# Why the helix in a chiral magnet does not settle between a body diagonal and a cube edge

**Claim:** In a cubic chiral magnet such as manganese silicide, exchange pulls the spin helix towards a body diagonal. Add an anisotropy that favours the cube edges, and the helix direction will rotate gradually from one to the other as the anisotropy grows.

The figure tests this for classical spins on a simple cubic lattice at zero temperature and zero field, with couplings that give the 18 nm period of manganese silicide. $J$ is the exchange between neighbouring spins and $K$ the strength of the anisotropy, included to first order.

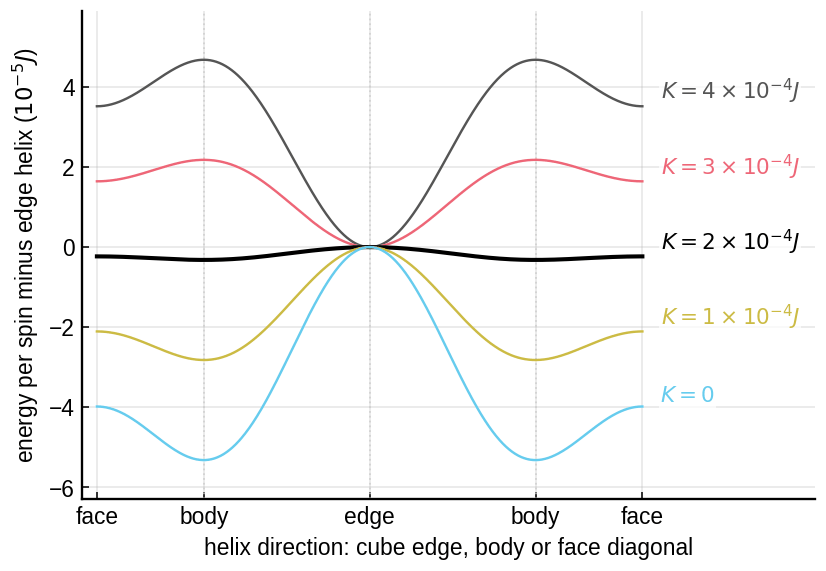

A gradual rotation needs a minimum that slides from "body" to "edge". Follow the lowest point of each curve upwards from $K=0$: it stays on the "body" line, then appears at "edge", and never lies in between.

The reason is that the two competitors share one angular shape. For a helix along the unit vector $\mathbf n$, cubic symmetry allows no direction dependence simpler than $n_x^4+n_y^4+n_z^4$. The anisotropy, averaged over the turning spins, has exactly this form. So does the exchange energy, very nearly, because the spins turn little from one site to the next. Adding the two changes the height and sign of the landscape but not its shape. Measured from the edge, the face diagonal therefore always has three quarters of the body diagonal's energy, whether the curve opens up or down.

The switch comes where the common factor vanishes. On the "body" line, each step of $10^{-4}J$ in $K$ raises the energy by $2.5\times10^{-5}J$. Divide the depth of the light blue trough by that step, and the threshold comes out at $K\approx2.1\times10^{-4}J$, just beyond the black curve. There the landscape is flat, and only within a narrow window around this value could the small terms neglected here stabilise an intermediate direction.